# Ledinegg threshold of a uniformly heated channel

**Student:** Identical channels connect the same two plenums, and each receives the same power. Why should their flows ever differ?

**Lecturer:** Because an equal pressure difference fixes the flow only if one flow belongs to each pressure difference. Boiling can put a falling stretch into the pressure-flow curve, and then several flows fit. We shall find when that stretch exists and which inlet loss removes it. These are the premises:

- A channel has length $L$, flow area $A$ and hydraulic diameter $D$. A fixed total power $Q>0$ enters evenly along $L$.
- The mass flow is $\dot m$, and the mass flux is $G=\dot m/A$.
- Liquid enters with its specific enthalpy $\Delta h_{\rm sub}>0$ below that of saturated liquid.
- The specific volumes $v_l$ of liquid and $v_v>v_l$ of saturated vapour, and the latent heat $h_{fg}$, are constants. All heat raises the enthalpy of the fluid.
- The flow is homogeneous: both phases share one speed and are in thermal equilibrium.
- Pressure falls through wall friction alone, with a constant Darcy friction factor $f$:

$$-\frac{dp}{dz}=\frac{fG^2v}{2D}.$$

## Problem 1: Where does boiling begin?

Find the position at which the liquid reaches saturation, and find the vapour mass fraction at the outlet.

### Solution

**Lecturer:** Up to position $z$ the fluid has received the power $Qz/L$. Its enthalpy relative to saturated liquid is therefore

$$h-h_l=\frac{Qz}{\dot mL}-\Delta h_{\rm sub}.$$

This vanishes at $z_b=L\,\dot m\Delta h_{\rm sub}/Q$. Define the reduced flow

$$y=\frac{\dot m\,\Delta h_{\rm sub}}{Q},\qquad z_b=yL.$$

**Student:** So $y$ is both a flow and a length?

**Lecturer:** It is the flow divided by $\dot m_0=Q/\Delta h_{\rm sub}$, the flow at which saturation is reached exactly at the outlet. For $y<1$ it also equals the fraction of the channel that holds liquid alone. For $y\ge1$ no vapour forms.

For $y<1$, the vapour mass fraction beyond $z_b$ is $x=(h-h_l)/h_{fg}$. At $z=L$ it becomes

$$x_e=\frac{\Delta h_{\rm sub}}{h_{fg}}\left(\frac1y-1\right).$$

**Student:** That grows without bound as $y$ goes to zero.

**Lecturer:** A mass fraction cannot exceed 1, so the two-phase description requires $x_e\le1$. With $s=\Delta h_{\rm sub}/h_{fg}$, this means $y\ge s/(1+s)$. We keep that lower limit in mind.

## Problem 2: What is the pressure-flow curve?

Integrate the friction law over the channel, and write the result with as few parameters as possible.

### Solution

**Lecturer:** In homogeneous flow the specific volume is $v=v_l+x(v_v-v_l)$. With $\xi=z/L$, the enthalpy from Problem 1 gives, for $\xi>y$,

$$\frac{v}{v_l}=1+N\left(\frac{\xi}{y}-1\right),\qquad
N=\frac{(v_v-v_l)\,\Delta h_{\rm sub}}{v_l\,h_{fg}}.$$

For $\xi<y$ the ratio is 1. Its average over the channel is

$$\int_0^1\frac{v}{v_l}\,d\xi
=1+\frac Ny\int_y^1(\xi-y)\,d\xi
=1+\frac{N(1-y)^2}{2y}.$$

The friction law also contains $G^2$, which is proportional to $y^2$. Take as pressure unit

$$P_0=\frac{fLG_0^2v_l}{2D},\qquad G_0=\frac{Q}{A\,\Delta h_{\rm sub}}.$$

The pressure drop is then $\Delta p=P_0P(y)$ with

$$P(y)=y^2+\frac N2\,y(1-y)^2\quad(y<1),\qquad P(y)=y^2\quad(y\ge1).$$

**Student:** More flow means more friction. How can this curve fall at all?

**Lecturer:** More flow at fixed power also means less vapour. The second term contains $y(1-y)^2$, whose derivative is $(1-y)(1-3y)$. That is negative for $1/3<y<1$. There the loss of vapour volume works against the rise of the first term, and $N$ sets the weight of this effect.

**Student:** Then I could lower the power and get rid of it.

**Lecturer:** $Q$ does not appear in $N$. Changing $Q$ rescales the flow through $\dot m_0$ and the pressure through $P_0$, but the shape $P(y)$ stays the same. If the curve has a falling stretch at one power, lowering the power moves that stretch to smaller flows.

## Problem 3: Why does a falling curve matter?

Several identical channels run at equal flow between two plenums. Write $F(\dot m)$ for the steady pressure drop of one channel. Show that a small difference between the channel flows grows if $F'(\dot m)<0$, even when the pump holds the total flow constant.

### Solution

**Lecturer:** First let the friction of each channel follow its instantaneous flow. With inertia $J=L/A$ and plenum pressure difference $\Delta p$, channel $i$ obeys

$$J\frac{d\dot m_i}{dt}=\Delta p-F(\dot m_i).$$

Disturb the flows by $\delta_i$ and keep first-order terms:

$$J\frac{d\delta_i}{dt}=\delta p-F'(\dot m)\,\delta_i.$$

**Student:** My pump fixes the total flow, not the pressure. Surely that holds the channels in place.

**Lecturer:** Fixed total flow means $\sum_i\delta_i=0$. Sum the equation over all $n$ channels. The left side and the friction term vanish, so $n\,\delta p=0$. Each disturbance then obeys

$$J\frac{d\delta_i}{dt}=-F'(\dot m)\,\delta_i .$$

It grows exponentially for $F'<0$ and decays for $F'>0$. One channel gains what another loses, and the pump sees no change. This growth is the Ledinegg instability.

**Student:** But the vapour needs time to adjust to a new flow. You let the friction follow at once.

**Lecturer:** Let it lag, then. For a disturbance of the inlet flow proportional to $e^{\sigma t}$ with real $\sigma\ge0$, write the pressure response of one channel as

$$\delta p=\left[J\sigma+R(\sigma)\right]\delta .$$

Here $R$ is assumed continuous and bounded, and $R(0)=F'$ because $\sigma=0$ is the steady case. If $F'<0$, the bracket is negative at $\sigma=0$. It tends to $+\infty$ for large $\sigma$, so it vanishes at some $\sigma>0$. With $\delta p=0$, a growing disturbance exists.

**Student:** And does a positive slope guarantee decay with the lag?

**Lecturer:** This argument does not show that. Decay at positive slope was derived for friction that follows the flow at once. When I call a state statically stable below, I mean a positive slope.

## Problem 4: At which $N$ does the falling stretch appear?

Find the condition on $N$ for which $P'(y)<0$ at some flow.

### Solution

**Lecturer:** For $y\ge1$ the slope is $2y>0$, so we need the range $0<y<1$. Differentiate and take out $2y$:

$$P'(y)=2y+\frac N2(1-y)(1-3y)
=2y\left[1-N\,g(y)\right],$$

$$g(y)=1-\frac{3y}{4}-\frac1{4y}.$$

The slope is negative exactly where $N g(y)>1$. So we need the largest value of $g$.

**Student:** Set the derivative to zero?

**Lecturer:** That works, and an inequality also proves that the point is the global maximum. For $y>0$,

$$3y+\frac1y-2\sqrt3=\left(\sqrt{3y}-\frac1{\sqrt y}\right)^2\ge0,$$

with equality at $y_*=1/\sqrt3$. Therefore

$$g(y)\le g(y_*)=1-\frac{\sqrt3}{2}.$$

A negative slope requires $N(1-\sqrt3/2)>1$. Inverting the bracket gives

$$N>N_c=\frac{2}{2-\sqrt3}=4+2\sqrt3 .$$

The number is $N_c=$ 7.46. At $N=N_c$ the slope is zero at $y_*$ and positive at every other flow.

**Student:** You said "requires". Is the condition also sufficient?

**Lecturer:** It is if the flow $y_*$ is allowed by $x_e\le1$. Problem 1 turns this into

$$\frac{\Delta h_{\rm sub}}{h_{fg}}\left(\sqrt3-1\right)\le1 .$$

When this holds, $N>N_c$ is necessary and sufficient. When it fails, $N>N_c$ is still necessary.

**Student:** Which flows lie on the falling stretch?

**Lecturer:** Setting $P'=0$ gives $3Ny^2-4(N-1)y+N=0$, so the edges are

$$y_\pm=\frac{2(N-1)\pm\sqrt{N^2-8N+4}}{3N}.$$

The radicand vanishes at $N=4\pm2\sqrt3$. The upper value is our threshold, where both edges meet at $y_*$. The lower value is less than 1 and gives a negative $y$, so it describes no flow.

## Problem 5: How much inlet loss removes the falling stretch?

Each channel receives an inlet restrictor in the liquid. Its pressure loss is $k$ times the friction loss that the whole channel would have if filled with liquid at the same flow, with $k\ge0$ constant. Find the smallest sufficient $k$.

### Solution

**Lecturer:** The all-liquid loss is $P_0y^2$, so the restrictor adds $kP_0y^2$. For $y<1$ the total is

$$P_k(y)=(1+k)y^2+\frac N2y(1-y)^2 .$$

Divide by $1+k$. The curve has the old shape, with $N$ replaced by $N/(1+k)$. Problem 4 then says that no negative slope remains if $N/(1+k)\le4+2\sqrt3$, or

$$1+k\ge N\left(1-\frac{\sqrt3}{2}\right).$$

If $y_*$ is an allowed flow, this is also necessary. For $y\ge1$ the slope is $2(1+k)y>0$.

**Student:** One restrictor per channel is a lot of etching. Why not put a single valve before the inlet plenum?

**Lecturer:** Look at the disturbances in Problem 3. Their sum is zero, so the flow through a common valve does not change, and neither does its pressure loss. The valve contributes nothing to the equation for $\delta_i$. The restoring term has to depend on the flow of the individual channel.

**Student:** Then I put the restrictor at each outlet.

**Lecturer:** There it carries the mixture. Let its loss be $j$ times the all-liquid channel loss, multiplied by the outlet ratio $v/v_l=1+N(1/y-1)$. It adds

$$j\left[y^2+Ny(1-y)\right],\qquad\text{with slope}\qquad j\left[2y+N(1-2y)\right].$$

At $y_*=1/\sqrt3$ this slope equals

$$2jy_*\left[1-N\left(1-\frac{\sqrt3}{2}\right)\right]=2jy_*\left(1-\frac{N}{N_c}\right).$$

For $N>N_c$ it is negative. At that flow the outlet restrictor makes the falling curve steeper. With both restrictors the slope at $y_*$ is

$$2y_*\left[(1+j)\left(1-\frac N{N_c}\right)+k\right],$$

so an outlet loss raises the inlet loss that is needed.

## Problem 6: Subcooled water in silicon microchannels

Parallel square channels in silicon have a side of 0.2 mm and a length of 10 mm. Each receives 1 W. Water enters 30 K below its boiling temperature, and the outlet pressure is 1 atm. Decide whether the curve has a falling stretch, find the flows that fit a plenum pressure difference of 2000 Pa, and size the inlet restrictors.

### Solution

**Lecturer:** We use a model of water with molecular mass 18.015 amu. Its assumed parameters are:

- boiling temperature 373 K,
- liquid specific volume 0.001 m³/kg,
- liquid heat capacity $c_p=$ 4200 J/(kg K),
- latent heat 2.3 × 10⁶ J/kg.

The friction factor is assumed to be 0.5. All results below belong to this model.

**Student:** Where are the properties of silicon?

**Lecturer:** They do not enter, because the power of each channel is prescribed. If heat moved through the silicon from one channel to its neighbour as their flows changed, $Q$ would depend on the flow, and our premise of fixed power would be gone.

Treat the vapour as an ideal gas. With molecular mass $M$,

$$v_v=\frac{k_BT_b}{Mp},$$

which is 1.70 m³/kg. The subcooling enthalpy is $\Delta h_{\rm sub}=c_p\Delta T_{\rm sub}$, or 126 kJ/kg. Together they give

$$N=\frac{(v_v-v_l)\,c_p\Delta T_{\rm sub}}{v_l\,h_{fg}},$$

with the value 93.0. The threshold is 7.46, so $N$ lies above it.

**Student:** Is $y_*$ an allowed flow here?

**Lecturer:** The outlet vapour fraction at $y_*$ is 0.0401, which is below 1. The falling stretch therefore exists. Its edges are $y_-=$ 0.341 and $y_+=$ 0.978.

For a square channel the hydraulic diameter equals the side. The flow unit $\dot m_0$ is 7.94 mg/s, and the pressure unit $P_0$ is 492 Pa. Along the falling stretch the channel drop decreases from 3.45 kPa to 0.482 kPa. The upper value is less than one twentieth of the outlet pressure.

The prescribed pressure difference lies between these two values. Solving $P_0P(y)=\Delta p$ gives three flows:

| Reduced flow $y$ | Mass flow (mg/s) | Outlet vapour fraction | Slope |
|---|---|---|---|
| 0.110 | 0.873 | 0.443 | positive |
| 0.654 | 5.19 | 0.0289 | negative |
| 2.02 | 16 | 0 | positive |

**Student:** So one channel can carry pure liquid while its equally heated neighbour boils?

**Lecturer:** At this fixed pressure difference, yes. The first and third flows are statically stable, and their ratio is 18.3. The middle flow is unstable.

The plot below shows the channel pressure drop against the reduced flow $y$, at a fixed power of 1 W and a subcooling of 30 K, without restrictors. The horizontal line at 2000 Pa meets the curve three times: on the rising stretch at small flow, on the falling stretch, and on the all-liquid branch beyond $y=1$.

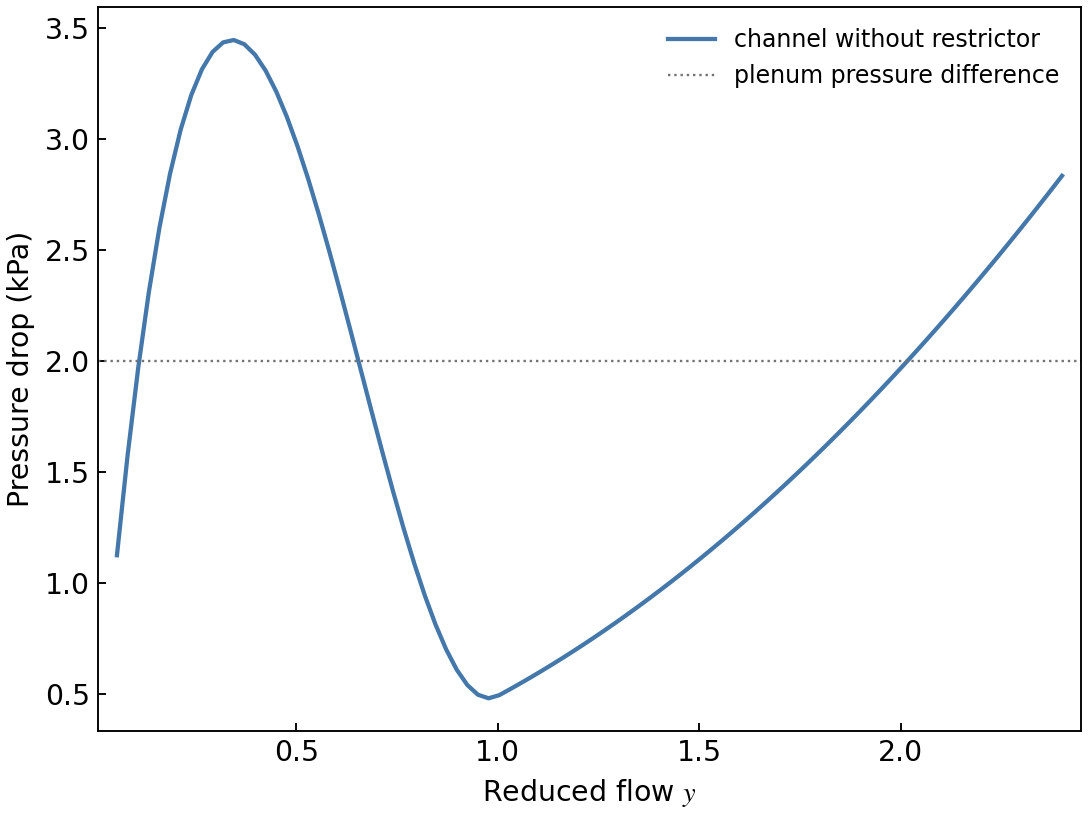

**Student:** Would colder water at the inlet help?

**Lecturer:** In this model $N$ is proportional to the subcooling, so colder water raises it. Without restrictors, the curve has no falling stretch if

$$\Delta T_{\rm sub}\le\frac{(4+2\sqrt3)\,v_l\,h_{fg}}{(v_v-v_l)\,c_p},$$

which is 2.41 K.

**Student:** My inlet stays at 30 K of subcooling. How large must the restrictors be?

**Lecturer:** Problem 5 gives the smallest inlet loss coefficient:

$$k_{\min}=N\left(1-\frac{\sqrt3}{2}\right)-1,$$

with the value 11.5. Choose $k=$ 12. The curve then rises at every flow, and each pressure difference has one flow.

**Student:** What do I pay for that?

**Lecturer:** Take the flow $y_*$, which is 4.58 mg/s per channel. The heated channel needs 2.52 kPa, and the restrictor adds

$$kP_0y_*^2=\frac{kP_0}{3},$$

or 1.97 kPa. With this addition, the equal distribution of flow is statically stable at the full subcooling.